# How does the Coulomb gas fix minimal-model OPE coefficients, and why is $C_{\sigma\sigma\varepsilon}=1/2$?

**Question**

I can follow the Coulomb-gas construction as far as the Kac weights: a background charge lowers $c$, and screening charges turn a correlator into a contour integral. But each contour gives a different multivalued function, with no obvious normalisation. How do these Dotsenko–Fateev integrals lead to definite operator product expansion (OPE) coefficients, written as ratios of Gamma functions? I would like to see every step, signs included, and to recover the Ising value $1/2$.

**Answer**

The contours give conformal blocks. Single-valuedness of the correlator fixes their relative weight, and the normalisation of the two-point functions fixes the overall factor. I will derive the coefficients that have one leg $\phi_{1,2}$, for which a single screening charge suffices.

## 1. Premises

**Coulomb-gas rules.** A chiral boson with background charge has central charge $c=1-24\alpha_0^2$, and its vertex operator $V_\alpha$ has weight $h=\alpha(\alpha-2\alpha_0)$. Thus $V_\alpha$ and $V_{2\alpha_0-\alpha}$ have the same weight. A correlator of vertex operators equals $\prod_{i<j}(z_i-z_j)^{2\alpha_i\alpha_j}$ if the charges add up to $2\alpha_0$, and vanishes otherwise.

Solving $h=1$ gives the screening charges

$$\alpha_\pm=\alpha_0\pm\sqrt{\alpha_0^2+1},\qquad \alpha_++\alpha_-=2\alpha_0,\qquad \alpha_+\alpha_-=-1 .$$

The Kac charges are defined by

$$\alpha_{r,s}=\tfrac12(1-r)\alpha_++\tfrac12(1-s)\alpha_- .$$

Take $\alpha_0>0$ and put $\rho=\alpha_-^2$. Then $\alpha_-=-\sqrt\rho$ and $\alpha_+=1/\sqrt\rho$, so

$$c=1-\frac{6(1-\rho)^2}{\rho},\qquad h_{r,s}=\frac{(r-s\rho)^2-(1-\rho)^2}{4\rho}. \tag{1}$$

**The theory.** Consider the diagonal unitary minimal model with $\rho=m/(m+1)$ and integer $m\ge3$, so that $1/2<\rho<1$. It has one spinless primary $\phi_{r,s}$ for each entry of the Kac table $1\le r\le m-1$, $1\le s\le m$, with $(r,s)$ and $(m-r,m+1-s)$ identified. Its correlators are single-valued. The fields are normalised by $\langle\phi_i(z)\phi_j(0)\rangle=\delta_{ij}|z|^{-4h_i}$, and the real, symmetric coefficients $C_{ijk}$ are defined by

$$\phi_i(z)\phi_j(0)=\sum_k C_{ijk}\,|z|^{2(h_k-h_i-h_j)}\,[\phi_k(0)+\text{descendants}].$$

**The null vector.** Write $\psi=\phi_{1,2}$, with weight $\delta=h_{1,2}=(3\rho-2)/4$. For the state $\chi=(L_{-1}^2-\rho L_{-2})|\psi\rangle$ the Virasoro algebra gives

$$L_1\chi=(4\delta+2-3\rho)L_{-1}|\psi\rangle,\qquad L_2\chi=[6\delta-\rho(4\delta+c/2)]\,|\psi\rangle .$$

Both vanish by (1). Hence $\chi$ is a null vector, and in the minimal model it is set to zero.

## 2. The correlator and its differential equation

Let $\phi=\phi_{r,s}$ have weight $h$, and define

$$G(z,\bar z)=\lim_{R\to\infty}|R|^{4h}\langle\phi(R)\,\psi(1)\,\psi(z)\,\phi(0)\rangle .$$

With $\chi=0$, the conformal Ward identities give the Belavin–Polyakov–Zamolodchikov equation

$$\frac1\rho\,\partial_z^2G+\Big(\frac1z+\frac1{z-1}\Big)\partial_zG+\Big[\frac{2\delta}{z(z-1)}-\frac h{z^2}-\frac{\delta}{(z-1)^2}\Big]G=0, \tag{2}$$

and the same equation in $\bar z$. It is of second order, so we need two independent solutions. The labels of $\phi$ enter through the combination

$$a=2\alpha_{r,s}\alpha_-=r-1+(1-s)\rho,\qquad h=\frac{a(a+2-2\rho)}{4\rho}.$$

Two facts will be used repeatedly. First, $2\rho$ is not an integer, because $1<2\rho<2$. Second, $a-\rho=r-1-s\rho$ is not an integer, because $m$ and $m+1$ are coprime and $1\le s\le m$.

## 3. The screened integrals

Place the charge $\alpha_{r,s}$ at $0$, the charge $\alpha_{1,2}=-\alpha_-/2$ at both $z$ and $1$, and $2\alpha_0-\alpha_{r,s}$ at infinity. The sum is $2\alpha_0-\alpha_-$, so one insertion of $\int dt\,V_{\alpha_-}(t)$ restores the required total. Up to a constant phase, the product rule gives $P(z)\int w\,dt$, where

$$P(z)=z^{-a/2}(1-z)^{\rho/2},\qquad w=t^a(t-z)^{-\rho}(t-1)^{-\rho}.$$

For $0<z<1$ the branch points cut the real axis into four intervals. Define

$$J_3=\int_{-\infty}^0|w|\,dt,\quad I_-=\int_0^z|w|\,dt,\quad J_1=\int_z^1|w|\,dt,\quad I_+=\int_1^\infty|w|\,dt .$$

All four converge if $-1<a<2\rho-1$. For now treat $a$ as a continuous parameter in this window; section 4 removes the restriction.

**Linear relations.** The function $w$ is analytic in the upper half of the $t$ plane. Choose it positive for $t>1$. Passing above a branch point from right to left multiplies it by $e^{i\pi}$ raised to the exponent at that point. Inside the window, the large arc and the small arcs around the branch points contribute nothing in the limit, so Cauchy's theorem gives

$$I_++e^{-i\pi\rho}J_1+e^{-2\pi i\rho}I_-+e^{i\pi(a-2\rho)}J_3=0 .$$

Write $S(x)=\sin\pi x$. The four integrals are real. Taking the imaginary part therefore eliminates $I_+$, while multiplying by $e^{2\pi i\rho}$ before taking it eliminates $I_-$. The results are

$$I_+=-\frac{S(\rho)J_1+S(a)J_3}{S(2\rho)},\qquad I_-=-\frac{S(\rho)J_1-S(a-2\rho)J_3}{S(2\rho)}. \tag{3}$$

**The integrals solve the equation.** Substituting $P(z)I(z)$ into (2) cancels the double poles and leaves $\mathcal DI=0$, with

$$\mathcal D=z(1-z)\,\partial_z^2+[\rho-a-(3\rho-a)z]\,\partial_z-\rho(2\rho-a-1).$$

Acting on the integrand, this operator produces a total derivative:

$$\mathcal Dw=\rho\,\partial_t\big[t^{a+1}(t-1)^{1-\rho}(t-z)^{-\rho-1}\big].$$

In the window the bracket vanishes at $t=0$, at $t=1$ and at infinity. Hence $\mathcal DI_+=\mathcal DJ_3=0$. By (3), $J_1$ and $I_-$ are linear combinations of $I_+$ and $J_3$, so they are solutions too.

## 4. Identifying the blocks

Use Euler's integral,

$$\int_0^1u^{p-1}(1-u)^{q-1}(1-xu)^{-k}\,du=B(p,q)\,{}_2F_1(k,p;p+q;x),$$

where $B(p,q)=\Gamma(p)\Gamma(q)/\Gamma(p+q)$. The substitutions $t=1/u$, $t=zu$, $t=1-(1-z)u$ and $t=1-1/u$ bring $I_+$, $I_-$, $J_1$ and $J_3$, respectively, to this form:

$$\begin{aligned}
I_+&=N_+\,{}_2F_1(\rho,2\rho-a-1;\rho-a;z),\\
I_-&=N_-\,z^{1+a-\rho}\,{}_2F_1(\rho,1+a;2+a-\rho;z),\\
J_1&=N_1\,(1-z)^{1-2\rho}\,{}_2F_1(-a,1-\rho;2-2\rho;1-z),\\
J_3&=N_3\,{}_2F_1(\rho,2\rho-a-1;2\rho;1-z).
\end{aligned}\tag{4}$$

The constants are

$$\begin{aligned}
N_+&=B(2\rho-a-1,1-\rho), & N_-&=B(1+a,1-\rho),\\
N_1&=B(1-\rho,1-\rho), & N_3&=B(2\rho-a-1,1+a).
\end{aligned}$$

**Continuation.** Formulas (4) continue the four functions analytically in $z$ and in $a$, and the relations (3) and the differential equation continue with them. No pole is met at an entry of the Kac table. The arguments $\rho-a$ and $2+a-\rho$ are not integers. The argument $1+a=r+(1-s)\rho$ is a non-integer unless $s=1$, where it equals $r>0$. Likewise $2\rho-a-1=(s+1)\rho-r$ is a non-integer unless $s=m$, where it equals $m-r>0$. All four constants are therefore finite and nonzero throughout the table.

**Near $z=0$.** Define $\mathcal F_\pm=PI_\pm/N_\pm$. These functions start with unit coefficient, and by (1) their leading exponents are

$$-\frac a2=h_{r,s+1}-h-\delta,\qquad 1+\frac a2-\rho=h_{r,s-1}-h-\delta .$$

So $\mathcal F_\pm$ is the block for the exchange of $\phi_{r,s\pm1}$ in $\psi\times\phi$. The exponents differ by a non-integer, which makes the two solutions independent.

**Near $z=1$.** The functions $PJ_1$ and $PJ_3$ start with the powers

$$1-\frac{3\rho}2=-2\delta,\qquad \frac\rho2=h_{1,3}-2\delta$$

of $1-z$. They describe the exchange of the identity $\phi_{1,1}$ and of $\phi_{1,3}$ in $\psi\times\psi$.

## 5. Monodromy invariance

Since $G$ solves (2) in both $z$ and $\bar z$, it has the form

$$G=|P|^2\sum_{i,j=\pm}X_{ij}\,I_i\,\overline{I_j}$$

with constant $X_{ij}$. The factor $|P|^2$ is single-valued. Loops around $0$ and $1$ generate all closed paths in the plane with these two points removed, so there are two cases to examine.

**Around $z=0$.** By (4), $I_+$ is unchanged and $I_-$ gains the phase $e^{2\pi i(a-\rho)}\neq1$. The mixed terms change, so their coefficients must vanish:

$$G=|P|^2\big(X_+|I_+|^2+X_-|I_-|^2\big). \tag{5}$$

**Around $z=1$.** Now $J_3$ is unchanged and $J_1$ gains the phase $e^{-4\pi i\rho}\ne1$, so $G$ must also be diagonal in this basis. Inserting (3) into (5) gives the mixed term

$$|P|^2\,\frac{S(\rho)}{S(2\rho)^2}\,\big[X_+S(a)-X_-S(a-2\rho)\big]\big(J_1\overline{J_3}+J_3\overline{J_1}\big).$$

The square bracket must vanish. The two sines in it cannot both be zero, since $2\rho$ is not an integer. Hence, with a single constant $K$,

$$X_+=K\,S(a-2\rho),\qquad X_-=K\,S(a). \tag{6}$$

## 6. Normalisation

As $z\to1$, the identity term in $\psi\times\psi$ and the unit two-point functions require $G\simeq|1-z|^{-4\delta}$ with coefficient one. By (3) and (5), the coefficient of $|PJ_1|^2$ in $G$ is

$$(X_++X_-)\,\frac{S(\rho)^2}{S(2\rho)^2}=\frac{X_++X_-}{4\cos^2\pi\rho}.$$

This must equal $1/N_1^2$. Using $S(a-2\rho)+S(a)=2S(a-\rho)\cos\pi\rho$, we find

$$K=\frac{2\cos\pi\rho}{S(a-\rho)\,N_1^2}. \tag{7}$$

The correlator is now fully determined.

## 7. The structure constants

Let $C_\pm$ be the coefficient of $\phi_{r,s\pm1}$ in $\psi\times\phi$. It enters $G$ twice, once from the OPE at $z\to0$ and once from the remaining three-point function. Therefore

$$G=C_+^2|\mathcal F_+|^2+C_-^2|\mathcal F_-|^2 ,$$

and comparison with (5) gives $C_\pm^2=X_\pm N_\pm^2$. With (6) and (7),

$$C_+^2=\frac{2\cos\pi\rho\;S(a-2\rho)}{S(a-\rho)}\left[\frac{\Gamma(2-2\rho)\,\Gamma(2\rho-a-1)}{\Gamma(1-\rho)\,\Gamma(\rho-a)}\right]^2,$$

$$C_-^2=\frac{2\cos\pi\rho\;S(a)}{S(a-\rho)}\left[\frac{\Gamma(2-2\rho)\,\Gamma(1+a)}{\Gamma(1-\rho)\,\Gamma(2+a-\rho)}\right]^2 .$$

To absorb the sines, introduce

$$\gamma(x)=\frac{\Gamma(x)}{\Gamma(1-x)}=\frac{S(x)\,\Gamma(x)^2}{\pi},$$

where the second form follows from the reflection formula. The trigonometric factors can be rewritten as

$$2\cos\pi\rho=-\frac{S(2-2\rho)}{S(1-\rho)},\qquad \frac{S(a-2\rho)}{S(a-\rho)}=-\frac{S(2\rho-a-1)}{S(\rho-a)},\qquad \frac{S(a)}{S(a-\rho)}=-\frac{S(1+a)}{S(2+a-\rho)} .$$

Each squared Gamma function now has its matching sine, and the minus signs cancel in pairs:

$$C_+^2=\frac{\gamma(2-2\rho)\,\gamma(2\rho-a-1)}{\gamma(1-\rho)\,\gamma(\rho-a)},\qquad C_-^2=\frac{\gamma(2-2\rho)\,\gamma(1+a)}{\gamma(1-\rho)\,\gamma(2+a-\rho)}. \tag{8}$$

In Kac labels, under the premises of section 1 and for $1\le r,s\le m-1$,

$$\boxed{\;C_{(1,2)(r,s)(r,s+1)}^2=\frac{\gamma(2-2\rho)\;\gamma\big((s+1)\rho-r\big)}{\gamma(1-\rho)\;\gamma(s\rho+1-r)}\;}\tag{9}$$

Three consequences follow from (8).

- **Symmetry.** Raising $s$ by one sends $a$ to $a-\rho$. Since $\gamma(x)\gamma(1-x)=1$, we have $C_-^2(a-\rho)=C_+^2(a)$. The same coefficient thus results from two different correlators, and (9) covers both channels.
- **The identity.** For $\phi=\psi$ we have $a=-\rho$ and $C_-^2=1$, in agreement with the unit two-point function.
- **Truncation.** The function $\gamma$ vanishes at positive integers. At $s=1$, $C_-^2$ contains $\gamma(r)=0$, and at $s=m$, $C_+^2$ contains $\gamma(m-r)=0$. Fusion with $\psi$ therefore stays inside the Kac table.

## 8. The Ising model

Take $m=3$, so that $\rho=3/4$ and $c=1/2$. The spin field is $\sigma=\phi_{1,2}$, of weight $1/16$, and the energy field is $\varepsilon=\phi_{1,3}$, of weight $1/2$. For four spin fields, $(r,s)=(1,2)$ and $a=-3/4$, which lies inside the convergence window. Equation (9) and the recurrence $\gamma(x+1)=-x^2\gamma(x)$ give

$$C_{\sigma\sigma\varepsilon}^2=\frac{\gamma(1/2)}{\gamma(3/2)}\,\frac{\gamma(5/4)}{\gamma(1/4)}=(-4)\Big(-\frac1{16}\Big)=\frac14 .$$

The integrals give a numerical check that does not use (6) or (7). For four identical fields, the map $z\to1-z$ exchanges two of them and leaves $G$ unchanged. With $C_-^2=1$ and real $z$ between $0$ and $1$, other than $1/2$, this requires

$$C_{\sigma\sigma\varepsilon}^2=\frac{\mathcal F_-(1-z)^2-\mathcal F_-(z)^2}{\mathcal F_+(z)^2-\mathcal F_+(1-z)^2}. \tag{10}$$

The normalising constants are $N_+$ = 3.70815 and $N_-$ = 7.41630. Numerical integration of $I_\pm$ at a pair of mirror points gives the blocks:

| $z$ | $\mathcal F_-$ (identity) | $\mathcal F_+$ (energy) |
|---|---|---|
| 0.3 | 1.16472 | 0.694678 |
| 0.7 | 1.06919 | 1.15595 |

With these values, (10) yields $C_{\sigma\sigma\varepsilon}^2$ = 0.2500, in agreement with (9), and the correlator equals 1.4772 at both points. Replacing $\varepsilon$ by $-\varepsilon$ reverses the sign of the coefficient and preserves the two-point function. Choosing the sign of $\varepsilon$ that makes the coefficient positive gives

$$C_{\sigma\sigma\varepsilon}=\frac12 .$$

The rescaled four-spin correlator $[z(1-z)]^{1/4}(\mathcal F_-^2+C^2\mathcal F_+^2)$ is plotted against real $z$ at $\rho=3/4$, for five trial values $C^2$ of the squared coefficient. The prefactor is unchanged by $z\to1-z$, so the true correlator must give a curve symmetric about $z=1/2$. The curves fall for smaller $C^2$ and rise for larger $C^2$, and only $C^2=1/4$, the value given by (9), yields a symmetric one, which is constant and equal to one.

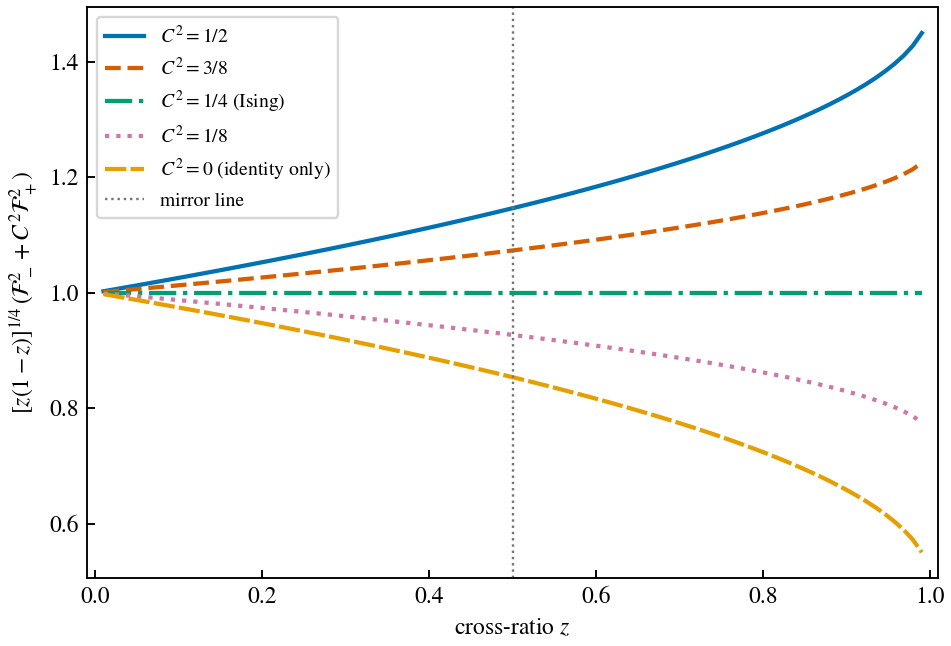

